# Thickness profile of a uniform Lambertian disc source

## Statement

A flat disc of radius $s$ emits mass by the cosine law, with the same strength at each point. A plane parallel to the disc lies at the distance $h$. At the distance $r$ from the disc axis this plane receives, per area and time, the mass

$$
\Gamma(r)=\frac{J}{2}\left[1-\frac{h^2+r^2-s^2}{\sqrt{(h^2+r^2+s^2)^2-4r^2s^2}}\right]. \tag{1}
$$

**Conventions.** $J$ is the mass that leaves the source per source area and time, summed over all directions of the half-space in front of it. $\Gamma$ refers to the area of the receiving plane. Polar angles are measured from the plane normals. The lengths obey $s>0$, $h>0$ and $r\ge 0$.

**Premises.** The emitted particles fly in straight lines without collisions, nothing blocks their path, and all mass that arrives stays where it lands. The film has the same density $\rho$ everywhere. After a time $t$ at constant $J$ its thickness is therefore

$$
d(r)=\frac{\Gamma(r)\,t}{\rho}, \tag{2}
$$

so the thickness profile has the shape of $\Gamma(r)$.

The proof takes three steps: the deposit from one source element (Problem 1), the sum over a ring (Problem 2) and the sum over all rings (Problem 3). Problems 4 to 6 derive the shape, the inverse and the mean of the profile. Problem 7 applies them to a sputtering target and a wafer.

## Problem 1. Deposit from one source element

Show that a source element of area $dA$ at the distance $R$ from a point of the receiving plane contributes there

$$
d\Gamma=\frac{J h^2}{\pi R^4}\,dA. \tag{3}
$$

**Solution.** The cosine law states that the element emits, per solid angle and time, the mass $C\cos\theta\,dA$, where $\theta$ is the angle from the source normal. The constant $C$ follows from the definition of $J$ as the sum over the half-space:

$$
J=C\int_0^{2\pi}d\varphi\int_0^{\pi/2}\cos\theta\,\sin\theta\,d\theta=\pi C .
$$

Hence $C=J/\pi$.

A receiving element of area $dA'$, whose normal makes the angle $\theta'$ with the line of flight, fills the solid angle $\cos\theta'\,dA'/R^2$ as seen from the source element. The mass it receives per time is

$$
\frac{J}{\pi}\cos\theta\,dA\;\frac{\cos\theta'\,dA'}{R^2}.
$$

The two planes are parallel, so $\theta'=\theta$, and the gap fixes $\cos\theta=h/R$. Division by $dA'$ gives (3). Two of the four powers of $R$ come from the solid angle, one from the cosine law of emission and one from the tilt of the receiving element.

## Problem 2. Deposit from a ring

Show that a source ring of radius $a$ and width $da$ contributes at radius $r$

$$
d\Gamma=\frac{2Jh^2\,(h^2+r^2+a^2)\,a\,da}{\left[(h^2+r^2+a^2)^2-4r^2a^2\right]^{3/2}}. \tag{4}
$$

**Solution.** Let $\varphi$ be the azimuth of a ring element, counted from the direction of the receiving point. The law of cosines in the plane and the gap $h$ give

$$
R^2=A-B\cos\varphi,\qquad A=h^2+r^2+a^2,\qquad B=2ra .
$$

Since $A-B=h^2+(r-a)^2>0$ and $B\ge 0$, the condition $A>|B|$ holds. With $dA=a\,da\,d\varphi$, equation (3) calls for the integral of $(A-B\cos\varphi)^{-2}$ over a full turn.

Take the first power first. The substitution $v=\tan(\varphi/2)$ on $-\pi<\varphi<\pi$ has $d\varphi=2\,dv/(1+v^2)$ and $\cos\varphi=(1-v^2)/(1+v^2)$. It gives

$$
K(A)=\int_{-\pi}^{\pi}\frac{d\varphi}{A-B\cos\varphi}
=\int_{-\infty}^{\infty}\frac{2\,dv}{(A-B)+(A+B)v^2}
=\frac{2\pi}{\sqrt{A^2-B^2}} .
$$

For $A>|B|$ the integrand and its derivative with respect to $A$ are continuous, so the derivative may be taken under the integral:

$$
\int_0^{2\pi}\frac{d\varphi}{(A-B\cos\varphi)^2}=-\frac{dK}{dA}=\frac{2\pi A}{(A^2-B^2)^{3/2}} . \tag{5}
$$

Multiplication by $Jh^2a\,da/\pi$ yields (4).

## Problem 3. Deposit from the whole disc

Sum (4) over the rings from $a=0$ to $a=s$ and obtain (1).

**Solution.** Put $u=a^2$, so that $2a\,da=du$, and abbreviate

$$
c=h^2+r^2,\qquad Q(u)=(u+c)^2-4r^2u .
$$

Then

$$
\Gamma=J\int_0^{s^2}\frac{h^2(u+c)}{Q(u)^{3/2}}\,du .
$$

The integrand has the antiderivative

$$
G(u)=\frac{u-c}{2\sqrt{Q(u)}} . \tag{6}
$$

To verify this, use $Q'(u)=2(u+c-2r^2)$ and differentiate:

$$
G'(u)=\frac{Q(u)-(u-c)(u+c-2r^2)}{2\,Q(u)^{3/2}} .
$$

The two parts of the numerator are

$$
Q=u^2+2cu+c^2-4r^2u,
$$

$$
(u-c)(u+c-2r^2)=u^2-c^2-2r^2u+2r^2c .
$$

Their difference is

$$
2cu+2c^2-2r^2u-2r^2c=2(c-r^2)(u+c)=2h^2(u+c),
$$

which confirms (6). At the lower limit $Q(0)=c^2$, so $G(0)=-\tfrac12$. Therefore

$$
\Gamma=J\,[G(s^2)-G(0)]=\frac{J}{2}\left[1+\frac{s^2-c}{\sqrt{Q(s^2)}}\right].
$$

Inserting $c=h^2+r^2$ gives (1), and the proof of the closed profile is complete.

## Problem 4. Shape of the profile

Let $N=h^2+r^2-s^2$. Show that

$$
\Gamma=\frac{J}{2}\left[1-\frac{N}{\sqrt{N^2+4h^2s^2}}\right]=J\sin^2\frac{\gamma}{2}, \tag{7}
$$

$$
\gamma=\arctan\frac{s+r}{h}+\arctan\frac{s-r}{h}, \tag{8}
$$

where $\gamma$ is the angle under which the receiving point sees the source diameter that lies in the plane through the point and the axis. Deduce that $\Gamma$ falls strictly with $r$. Find its value at the centre, the radius at which it equals $J/2$, and its limit for a small source.

**Solution.** Expansion of both sides confirms

$$
(h^2+r^2+s^2)^2-4r^2s^2=(h^2+r^2-s^2)^2+4h^2s^2,
$$

which turns (1) into the first form of (7).

For the angle, draw vectors from the receiving point to the two ends of the diameter. Their components along the diameter are $s-r$ and $-s-r$, and both have the component $h$ along the axis. Their scalar product is

$$
(s-r)(-s-r)+h^2=h^2+r^2-s^2=N .
$$

The product of their lengths is

$$
\sqrt{[h^2+(s-r)^2][h^2+(s+r)^2]}=\sqrt{(h^2+r^2+s^2)^2-4r^2s^2}.
$$

Hence the fraction in (1) is $\cos\gamma$, and $\tfrac12(1-\cos\gamma)=\sin^2(\gamma/2)$ gives the second form of (7). Equation (8) adds the signed angles between the normal through the receiving point and the lines to the two ends.

**Slope.** With $q=r^2$ one has $dN/dq=1$, and (7) gives

$$
\frac{d\Gamma}{dq}=-\frac{2Jh^2s^2}{(N^2+4h^2s^2)^{3/2}}<0 . \tag{9}
$$

The thickness is therefore greatest on the axis and falls strictly outward.

**Centre.** At $r=0$ the root in (1) equals $h^2+s^2$, so

$$
\Gamma(0)=\frac{J s^2}{h^2+s^2}. \tag{10}
$$

**Half flux.** $\Gamma=J/2$ requires $N=0$, hence $r=\sqrt{s^2-h^2}$. This radius exists if $h\le s$.

**Small source.** Multiply numerator and denominator of the bracket in (7) by $\sqrt{N^2+4h^2s^2}+N$:

$$
\Gamma=\frac{2Jh^2s^2}{\sqrt{N^2+4h^2s^2}\left(\sqrt{N^2+4h^2s^2}+N\right)} .
$$

This step holds for $N>0$, which is met once $s<h$. Let $s\to0$ while the total emission $\dot m=\pi s^2J$ stays fixed. The root and $N$ both tend to $h^2+r^2$, so

$$
\Gamma\to\frac{\dot m\,h^2}{\pi(h^2+r^2)^2},
$$

in agreement with (3) for a single element.

## Problem 5. Radius that belongs to a given flux

Show that $\Gamma(r)=fJ$ with $0<f\le s^2/(h^2+s^2)$ has the single solution

$$
r_f=\sqrt{\,s^2-h^2+hs\,\frac{1-2f}{\sqrt{f(1-f)}}\,} . \tag{11}
$$

**Solution.** By (9) and (10), $\Gamma/J$ falls strictly from $s^2/(h^2+s^2)$ at the centre. It tends to zero for $r\to\infty$, because $N/\sqrt{N^2+4h^2s^2}\to1$. Each $f$ in the stated range is thus met at one radius.

Equation (7) requires

$$
1-2f=\frac{N}{\sqrt{N^2+4h^2s^2}} .
$$

Subtract the square of each side from one:

$$
4f(1-f)=\frac{4h^2s^2}{N^2+4h^2s^2}
\quad\Rightarrow\quad
\sqrt{N^2+4h^2s^2}=\frac{hs}{\sqrt{f(1-f)}} .
$$

Multiplication by $1-2f$ gives $N=hs(1-2f)/\sqrt{f(1-f)}$, with the correct sign. Since $r^2=N+s^2-h^2$, equation (11) follows.

## Problem 6. Mean over a wafer and mass balance

A coaxial circular wafer of radius $w$ lies in the receiving plane. Show that it collects, per time, the mass

$$
\dot m_w=\frac{\pi J}{2}\left[h^2+s^2+w^2-\sqrt{(h^2+s^2+w^2)^2-4s^2w^2}\right], \tag{12}
$$

and that an unbounded plane collects all that the disc emits.

**Solution.** With $q=r^2$, the area element $2\pi r\,dr$ becomes $\pi\,dq$. Write $D(q)=N^2+4h^2s^2$ with $N=q+h^2-s^2$. Because $D'(q)=2N$,

$$
\frac{d}{dq}\sqrt{D(q)}=\frac{N}{\sqrt{D(q)}} .
$$

The integral of (7) is therefore elementary:

$$
\dot m_w=\frac{\pi J}{2}\int_0^{w^2}\left[1-\frac{N}{\sqrt{D}}\right]dq
=\frac{\pi J}{2}\left[w^2-\sqrt{D(w^2)}+\sqrt{D(0)}\right].
$$

Here $\sqrt{D(0)}=h^2+s^2$, and the identity from Problem 4 with $r=w$ gives $D(w^2)=(h^2+s^2+w^2)^2-4s^2w^2$. This is (12).

The mean flux on the wafer and the collected share of the emission are

$$
\overline{\Gamma}=\frac{\dot m_w}{\pi w^2},\qquad \eta=\frac{\dot m_w}{\pi s^2J}. \tag{13}
$$

For the unbounded plane, rewrite the bracket in (12) as

$$
\frac{4s^2w^2}{h^2+s^2+w^2+\sqrt{(h^2+s^2+w^2)^2-4s^2w^2}} .
$$

For $w\to\infty$ the denominator divided by $w^2$ tends to 2, so the bracket tends to $2s^2$ and $\dot m_w\to\pi s^2J$. This is the total emission, as conservation of mass demands.

## Problem 7. SiO₂ target above a wafer

A radio-frequency sputtering target of SiO₂ has a radius of 100 mm. It faces a coaxial, parallel wafer of 150 mm diameter at a gap of 50 mm. The model assumes uniform cosine emission over the whole target, with $J$ taken as the average over the radio-frequency period and constant during the run, and it keeps the premises stated at the beginning.

A small crystal monitor lies in the wafer plane at 90 mm from the axis, with its face parallel to the target. It is treated as a point, and it converts mass per area into thickness with the density of the wafer film. The film is to be 200 nm thick at the wafer centre.

Find:

1. the thickness profile and its non-uniformity $U=(d_{\max}-d_{\min})/(d_{\max}+d_{\min})$;
2. the monitor reading at which the run must stop;
3. the radius within which the thickness is at least 0.95 of the centre value;
4. the mean thickness and the share of the emitted mass that the wafer collects.

**Answer.** The edge thickness is 148 nm and $U$ is 14.9 %. The run stops at a reading of 118 nm. The required thickness holds out to 37.6 mm. The mean thickness is 177 nm, and the wafer collects 39.8 % of the emission.

**Solution.** By (2), thicknesses after the same time are in the ratio of the fluxes, so $J$, $t$ and $\rho$ cancel:

$$
d(r)=d(0)\,\frac{\Gamma(r)}{\Gamma(0)} .
$$

*Profile.* Equation (1) with $s$ as target radius and $h$ as gap gives these values:

| $r$ (mm) | $\Gamma/J$ | $d$ (nm) |
|---:|---:|---:|
| 0 | 0.800 | 200 |
| 25 | 0.783 | 196 |
| 50 | 0.724 | 181 |
| 75 | 0.592 | 148 |

By (9), the greatest thickness on the wafer lies at the centre and the least at the edge. Hence

$$
U=\frac{\Gamma(0)-\Gamma(w)}{\Gamma(0)+\Gamma(w)},
$$

which is 14.9 %. The half-flux radius $\sqrt{s^2-h^2}$ is 86.6 mm. It lies outside the wafer edge, so each point of the wafer receives more than $J/2$.

Radius $r$ varies along the horizontal axis of the plot, which shows $\Gamma/J$ from (1) for a target radius of 100 mm and gaps of 25, 50 and 100 mm. A smaller gap raises the flux everywhere on the wafer and makes the fall near the target radius steeper. At the largest gap, which equals the target radius, the flux reaches $J/2$ only on the axis.

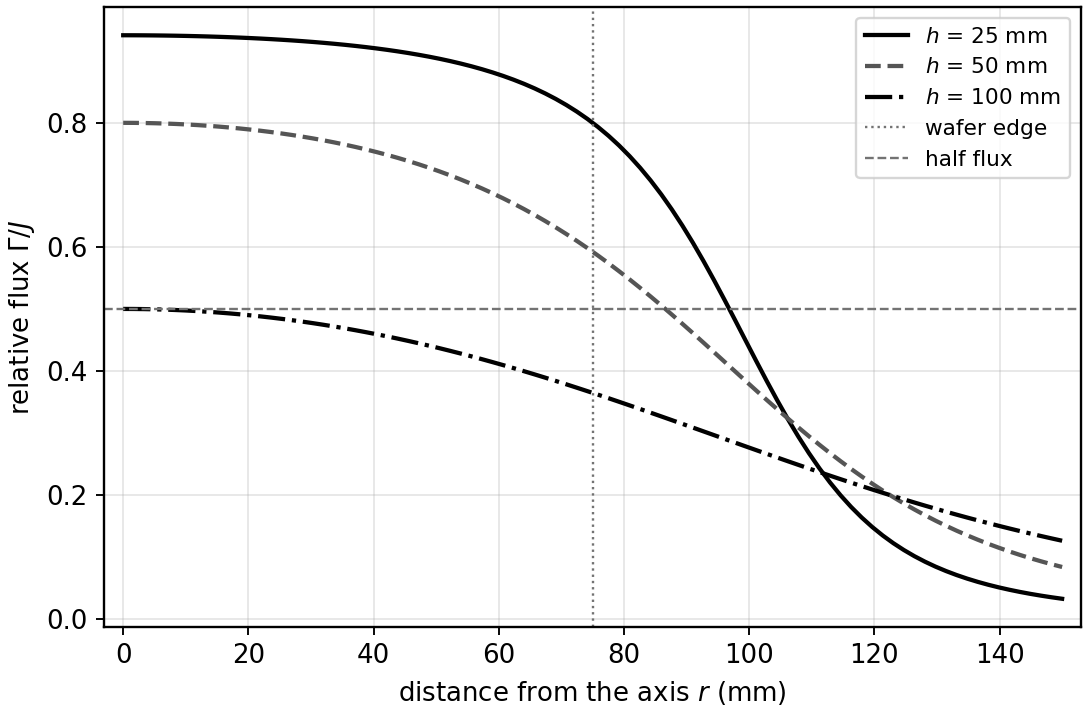

*Monitor.* At the monitor radius, (1) gives $\Gamma/J$ = 0.470. The factor that converts its reading into centre thickness is $\Gamma(0)/\Gamma(r_\mathrm{m})$ = 1.70, where $r_\mathrm{m}$ is the monitor radius. The desired centre thickness divided by this factor is the stopping value, 118 nm.

*Radius of sufficient thickness.* The limiting flux fraction is 0.95 times $\Gamma(0)/J$, so $f$ = 0.760. Equation (11) then gives $r_f$ = 37.6 mm. Because the profile falls strictly, the condition holds at each smaller radius and fails at each larger one.

*Mean and collected share.* Equations (12) and (13) give $\overline{\Gamma}/J$ = 0.707. The mean thickness is $d(0)\,\overline{\Gamma}/\Gamma(0)$, or 177 nm. The collected share is $\eta=(\overline{\Gamma}/J)\,w^2/s^2$, or 39.8 %. In this model the remaining 60.2 % of the emitted mass passes the wafer plane outside the wafer.